# HRR crack-tip field of a power-law hardening solid

## Question

A stationary crack lies in a solder joint that is loaded quickly and monotonically. The joint is modelled as a homogeneous, time-independent solid (no creep strain) with the uniaxial law

$$\frac{\varepsilon}{\varepsilon_0}=\alpha\left(\frac{\sigma}{\sigma_0}\right)^n,\qquad n\ge 1 .$$

(a) Show that $J$ is path-independent. (b) Find the radial exponents and the amplitude of the crack-tip field. (c) Find the angular functions and the constant $I_n$ for antiplane shear. (d) Evaluate the field for a model of a tin-silver solder joint in antiplane shear.

Data for (d): assumed reference stress $\sigma_0$ = 40 MPa, assumed reference strain $\varepsilon_0$ = 0.001, assumed coefficient $\alpha$ = 1 and assumed exponent $n$ = 6. The load gives $J$ = 100 J/m², and the field is wanted at $r$ = 20 µm directly ahead of the tip.

## Premises and conventions

The crack occupies $x_2=0$, $x_1<0$, and its front is the $x_3$ axis. Polar coordinates $r,\theta$ are centred on the tip, with $\theta=0$ ahead of it and $\theta=\pm\pi$ on the faces. Repeated indices are summed over 1, 2, 3.

1. Strains and rotations are small, and all fields are independent of $x_3$.
2. There are no body forces or inertia forces, so $\partial\sigma_{ij}/\partial x_j=0$. The faces are free of traction.
3. The solid obeys $J_2$ deformation plasticity. With the stress deviator $s_{ij}$ and $\sigma_e=\sqrt{\tfrac32 s_{ij}s_{ij}}$,

$$\varepsilon_{ij}=\frac32\,\frac{\varepsilon_e}{\sigma_e}\,s_{ij},\qquad \varepsilon_e=\alpha\varepsilon_0\left(\frac{\sigma_e}{\sigma_0}\right)^n .$$

This is the total strain; no separate linear elastic part is included. In uniaxial tension it returns the given law.

4. The fields are smooth away from the tip, up to the faces. As $r\to0$, their leading terms separate into a power of $r$ and a function of $\theta$, and they carry a non-zero $J$, as made precise in step 3.

## Solution

### Step 1. Strain energy density

Define $W=\int\sigma_{ij}\,d\varepsilon_{ij}$ from the unstrained state. Since $\varepsilon_{ii}=0$, the deviator alone does work. Write $\varepsilon_{ij}=f s_{ij}$ with $f=3\varepsilon_e/(2\sigma_e)$. The definition of $\sigma_e$ gives $s_{ij}s_{ij}=\tfrac23\sigma_e^2$ and $s_{ij}\,ds_{ij}=\tfrac23\sigma_e\,d\sigma_e$. Hence

$$dW=s_{ij}\,d(f s_{ij})=\tfrac23\sigma_e^2\,df+\tfrac23 f\sigma_e\,d\sigma_e=\tfrac23\sigma_e\,d(f\sigma_e)=\sigma_e\,d\varepsilon_e .$$

So $W$ is a function of the current strain, with $dW=\sigma_{ij}d\varepsilon_{ij}$. Inserting the power law and integrating,

$$W=\int_0^{\sigma_e}\sigma\,\frac{d\varepsilon_e}{d\sigma}\,d\sigma=\frac{n}{n+1}\,\alpha\sigma_0\varepsilon_0\left(\frac{\sigma_e}{\sigma_0}\right)^{n+1}. \tag{1}$$

### Step 2. Path independence of $J$

Let $\Gamma$ run counterclockwise from the lower face to the upper face around the tip, with unit normal $n_j$ pointing away from the tip, and define

$$J=\int_\Gamma\left(W n_1-\sigma_{ij}n_j\frac{\partial u_i}{\partial x_1}\right)ds . \tag{2}$$

Take two such contours. Together with the face segments between them they enclose a region without the tip. By the divergence theorem, the integral over its whole boundary is the area integral of

$$\frac{\partial W}{\partial x_1}-\frac{\partial}{\partial x_j}\left(\sigma_{ij}\frac{\partial u_i}{\partial x_1}\right)
=\sigma_{ij}\frac{\partial\varepsilon_{ij}}{\partial x_1}-\sigma_{ij}\frac{\partial^2u_i}{\partial x_j\partial x_1}=0 .$$

The first equality uses $dW=\sigma_{ij}d\varepsilon_{ij}$, homogeneity and equilibrium. The second uses $\sigma_{ij}=\sigma_{ji}$. On the faces $n_1=0$ and $\sigma_{ij}n_j=0$, so they contribute nothing. The two contours therefore give the same $J$. This answers (a).

### Step 3. Radial exponents

By premise 4, the leading terms for $r\to0$ are

$$\sigma_{ij}=\sigma_0\kappa\,r^{-p}\,\tilde\sigma_{ij}(\theta),\qquad
u_i=c_i+\alpha\varepsilon_0\kappa^n r^{1-np}\,\tilde u_i(\theta), \tag{3}$$

with constants $c_i$, $\kappa>0$ and the normalisation $\max_\theta\tilde\sigma_e=1$. The power in $u_i$ follows because the strain scales as the $n$th power of the stress, $r^{-np}$, and a displacement has one more power of $r$ than its gradient. Corrections to stresses and displacement gradients are of lower order, uniformly in $\theta$.

Choose a circle of radius $r$ as contour, so that $n_1=\cos\theta$ and $ds=r\,d\theta$. From $\partial/\partial x_1=\cos\theta\,\partial/\partial r-(\sin\theta/r)\,\partial/\partial\theta$,

$$\frac{\partial u_i}{\partial x_1}=\alpha\varepsilon_0\kappa^n r^{-np}\left[(1-np)\tilde u_i\cos\theta-\tilde u_i'\sin\theta\right],$$

where a prime denotes $d/d\theta$. Both terms in (2) then carry the same factor, and

$$J=\alpha\sigma_0\varepsilon_0\,\kappa^{n+1}\,r^{1-(n+1)p}\,\left[I+o(1)\right],$$

$$I=\int_{-\pi}^{\pi}\left\{\frac{n}{n+1}\tilde\sigma_e^{\,n+1}\cos\theta-\tilde\sigma_{ij}n_j\left[(1-np)\tilde u_i\cos\theta-\tilde u_i'\sin\theta\right]\right\}d\theta .$$

The left side is independent of $r$ and non-zero. That the leading terms carry $J$ means $I\neq0$. The power of $r$ must then vanish:

$$p=\frac1{n+1},\qquad np=\frac n{n+1},\qquad 1-np=\frac1{n+1}.$$

### Step 4. Amplitude

With this $p$, call the integral $I_n$:

$$I_n=\int_{-\pi}^{\pi}\left\{\frac{n}{n+1}\tilde\sigma_e^{\,n+1}\cos\theta-\tilde\sigma_{ij}n_j\left[\frac{\tilde u_i\cos\theta}{n+1}-\tilde u_i'\sin\theta\right]\right\}d\theta . \tag{4}$$

Letting $r\to0$ gives $J=\alpha\sigma_0\varepsilon_0\kappa^{n+1}I_n$. Solving for $\kappa$ and inserting it in (3) and in the constitutive law gives

$$\boxed{\;\sigma_{ij}=\sigma_0\left[\frac{J}{\alpha\sigma_0\varepsilon_0 I_n r}\right]^{1/(n+1)}\tilde\sigma_{ij}(\theta),\qquad
\varepsilon_{ij}=\alpha\varepsilon_0\left[\frac{J}{\alpha\sigma_0\varepsilon_0 I_n r}\right]^{n/(n+1)}\tilde\varepsilon_{ij}(\theta)\;} \tag{5}$$

with $\tilde\varepsilon_{ij}=\tfrac32\tilde\sigma_e^{\,n-1}\tilde s_{ij}$. This answers (b). The derivation of (5) covers plane strain and antiplane shear under the stated premises; each loading mode has its own angular functions and its own $I_n$.

**Link to monotonic loading.** At a fixed point inside the region described by (5), an increase of $J$ multiplies all stress components by the same factor, so $s_{ij}/\sigma_e$ stays constant. Integrating the flow rule $d\varepsilon_{ij}=\tfrac32(s_{ij}/\sigma_e)\,d\varepsilon_e$ at constant $s_{ij}/\sigma_e$ returns the law of premise 3. For this field and a rising $J$, flow theory and deformation theory thus agree.

### Step 5. Angular equations in antiplane shear

Now $u_3(r,\theta)$ is the sole displacement. The stresses are $\tau_r=\sigma_{3r}$ and $\tau_\theta=\sigma_{3\theta}$, with magnitude $\tau$. The engineering shear strains are $\gamma_r=\partial u_3/\partial r$ and $\gamma_\theta=(1/r)\,\partial u_3/\partial\theta$, with magnitude $\gamma$. Evaluating $\sigma_e$ and using $\gamma_i=2\varepsilon_{3i}$,

$$\sigma_e=\sqrt3\,\tau,\qquad \gamma=\sqrt3\,\varepsilon_e,$$

and the strain vector is parallel to the stress vector. Let $\psi(\theta)$ be their common angle from the $\theta$ direction towards the $r$ direction, and let $t(\theta)=\tilde\sigma_e>0$. Then

$$\tilde\sigma_{3r}=\frac{t\sin\psi}{\sqrt3},\quad \tilde\sigma_{3\theta}=\frac{t\cos\psi}{\sqrt3},\quad
\frac{\tilde u_3}{n+1}=\sqrt3\,t^n\sin\psi,\quad \tilde u_3'=\sqrt3\,t^n\cos\psi . \tag{6}$$

The last two relations require

$$(t^n\sin\psi)'=\frac{1}{n+1}\,t^n\cos\psi .$$

Equilibrium, $\partial(r\tau_r)/\partial r+\partial\tau_\theta/\partial\theta=0$, requires

$$(t\cos\psi)'=-\frac{n}{n+1}\,t\sin\psi .$$

Set $q=t'/t$ and carry out the derivatives:

$$nq\sin\psi+\psi'\cos\psi=\frac{\cos\psi}{n+1},\qquad q\cos\psi-\psi'\sin\psi=-\frac{n\sin\psi}{n+1}.$$

Multiply the first by $\cos\psi$ and the second by $n\sin\psi$, and subtract. Then multiply the first by $\sin\psi$ and the second by $\cos\psi$, and add. The results are

$$\psi'=\frac{1}{n+1}\,\frac{\cos^2\psi+n^2\sin^2\psi}{\cos^2\psi+n\sin^2\psi},\qquad
q=-\frac{n-1}{n+1}\,\frac{\sin\psi\cos\psi}{\cos^2\psi+n\sin^2\psi}. \tag{7}$$

### Step 6. Solution of the angular equations

The displacement is odd in $\theta$, so $\tilde u_3(0)=0$. Choosing the sense of shear with $\tau_\theta>0$ ahead of the tip gives $\psi(0)=0$. Invert the first equation of (7) and put $T=\tan\psi$:

$$\theta=(n+1)\int_0^{\tan\psi}\frac{1+nT^2}{(1+n^2T^2)(1+T^2)}\,dT
=\int_0^{\tan\psi}\left[\frac{1}{1+T^2}+\frac{n}{1+n^2T^2}\right]dT .$$

Therefore

$$\theta=\psi+\varphi,\qquad \tan\varphi=n\tan\psi . \tag{8}$$

As $\psi\to\pi/2$, also $\varphi\to\pi/2$ and $\theta\to\pi$. Hence $\tau_\theta=0$ on the upper face: the traction condition is met with the exponent found in step 3.

To make $\psi$ explicit, use

$$\frac{\sin(\varphi-\psi)}{\sin(\varphi+\psi)}=\frac{\tan\varphi-\tan\psi}{\tan\varphi+\tan\psi}=\frac{n-1}{n+1}.$$

Because $\varphi$ and $\psi$ lie between 0 and $\pi/2$, the principal arcsine applies:

$$\psi=\frac12\left[\theta-\arcsin\left(\frac{n-1}{n+1}\sin\theta\right)\right]. \tag{9}$$

For the magnitude, divide the two equations of (7):

$$\frac{d\ln t}{d\psi}=\frac{q}{\psi'}=-\frac{(n-1)\sin\psi\cos\psi}{D},\qquad D=\cos^2\psi+n^2\sin^2\psi .$$

Since $dD/d\psi=2(n^2-1)\sin\psi\cos\psi$, integration gives

$$t=D^{-1/[2(n+1)]}, \tag{10}$$

with $t(0)=1$. As $D\ge1$, this is the maximum required by the normalisation. On the lower half, $\psi$ is odd and $t$ is even in $\theta$.

$\theta$ runs from 0 directly ahead of the tip to $\pi$ on the upper face in the plot of the angular stress functions, with the exponent fixed at $n$ = 6. The component $\tilde\sigma_{3\theta}$ falls to zero at the traction-free face while $\tilde\sigma_{3r}$ rises from zero, and the equivalent stress $\tilde\sigma_e$ decreases only from 1 to 0.774.

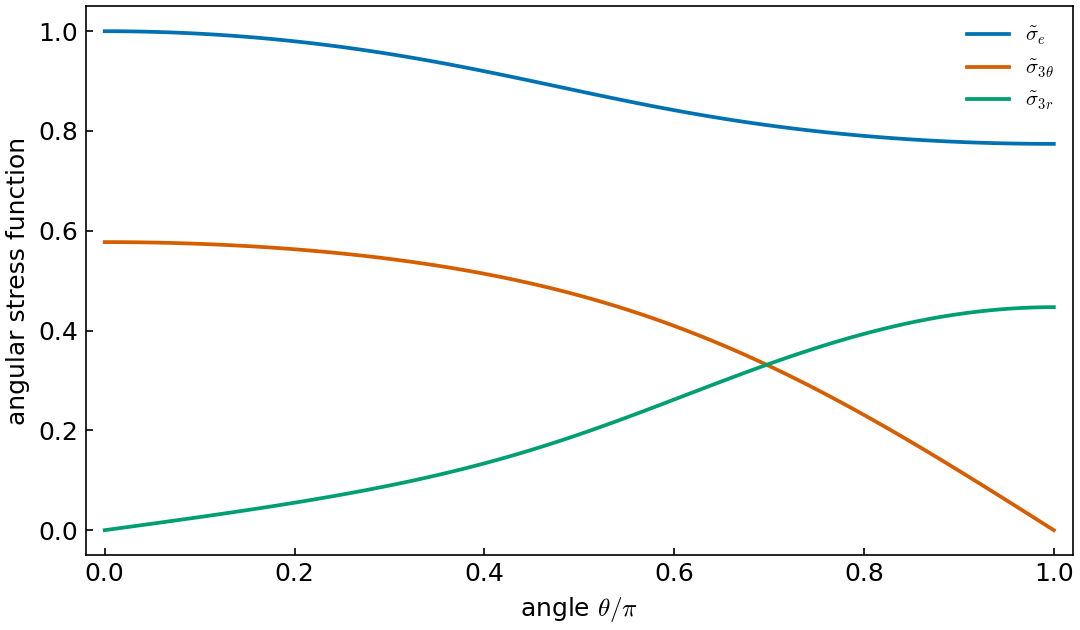

### Step 7. The constant $I_n$

Insert (6) in (4). The traction term becomes

$$-t^{n+1}\sin\psi\,(\sin\psi\cos\theta-\cos\psi\sin\theta)=t^{n+1}\sin\psi\sin(\theta-\psi)=t^{n+1}\sin\psi\sin\varphi .$$

From (8), $\sin\varphi=n\sin\psi/\sqrt D$ and $\cos\varphi=\cos\psi/\sqrt D$, so $\cos\theta=(\cos^2\psi-n\sin^2\psi)/\sqrt D$. With $t^{n+1}=1/\sqrt D$, the integrand of (4) is

$$\frac1D\left[\frac{n}{n+1}(\cos^2\psi-n\sin^2\psi)+n\sin^2\psi\right]=\frac{n}{(n+1)D}.$$

It is even in $\theta$. Change the variable from $\theta$ to $\psi$ by (7), then to $T=\tan\psi$:

$$I_n=2n\int_0^{\pi/2}\frac{\cos^2\psi+n\sin^2\psi}{D^2}\,d\psi
=2n\int_0^\infty\frac{1+nT^2}{(1+n^2T^2)^2}\,dT .$$

The substitution $nT=\tan\varphi$ turns the two parts into integrals of $\cos^2\varphi$ and $\sin^2\varphi$ from 0 to $\pi/2$, each equal to $\pi/4$:

$$I_n=2n\left(\frac1n\,\frac\pi4+\frac{n}{n^3}\,\frac\pi4\right)=\frac{\pi(n+1)}{2n}. \tag{11}$$

It is positive, so the condition $I_n\ne0$ is satisfied. This answers (c).

**Check at $n=1$.** Here $\psi=\theta/2$, $t=1$ and $I_1=\pi$. The shear modulus is $\mu=\sigma_0/(3\alpha\varepsilon_0)$. Writing $\tau=K_{III}/\sqrt{2\pi r}$ gives $\kappa=\sqrt3K_{III}/(\sigma_0\sqrt{2\pi})$, and $J=\alpha\sigma_0\varepsilon_0\kappa^2\pi=K_{III}^2/(2\mu)$, the linear elastic relation.

### Step 8. Numerical illustration

For the model solder joint, (11) gives $I_n$ = 1.83. The bracket in (5) is

$$B=\frac{J}{\alpha\sigma_0\varepsilon_0I_nr},$$

with the value 68.2. Directly ahead of the tip $t=1$ and $\psi=0$, so:

| Quantity | Formula | Value |
|---|---|---|
| Equivalent stress | $\sigma_e=\sigma_0B^{1/(n+1)}$ | 73.1 MPa |
| Equivalent strain | $\varepsilon_e=\alpha\varepsilon_0B^{n/(n+1)}$ | 0.0373 |
| Shear stress | $\sigma_{23}=\sigma_e/\sqrt3$ | 42.2 MPa |
| Engineering shear strain | $\gamma=\sqrt3\,\varepsilon_e$ | 0.0646 |

Doubling the distance multiplies the stress by $2^{-1/(n+1)}$ = 0.906 and the strain by $2^{-n/(n+1)}$ = 0.552. These values belong to the model with the assumed hardening parameters. They answer (d): **the shear stress is 42.2 MPa and the engineering shear strain is 0.0646.**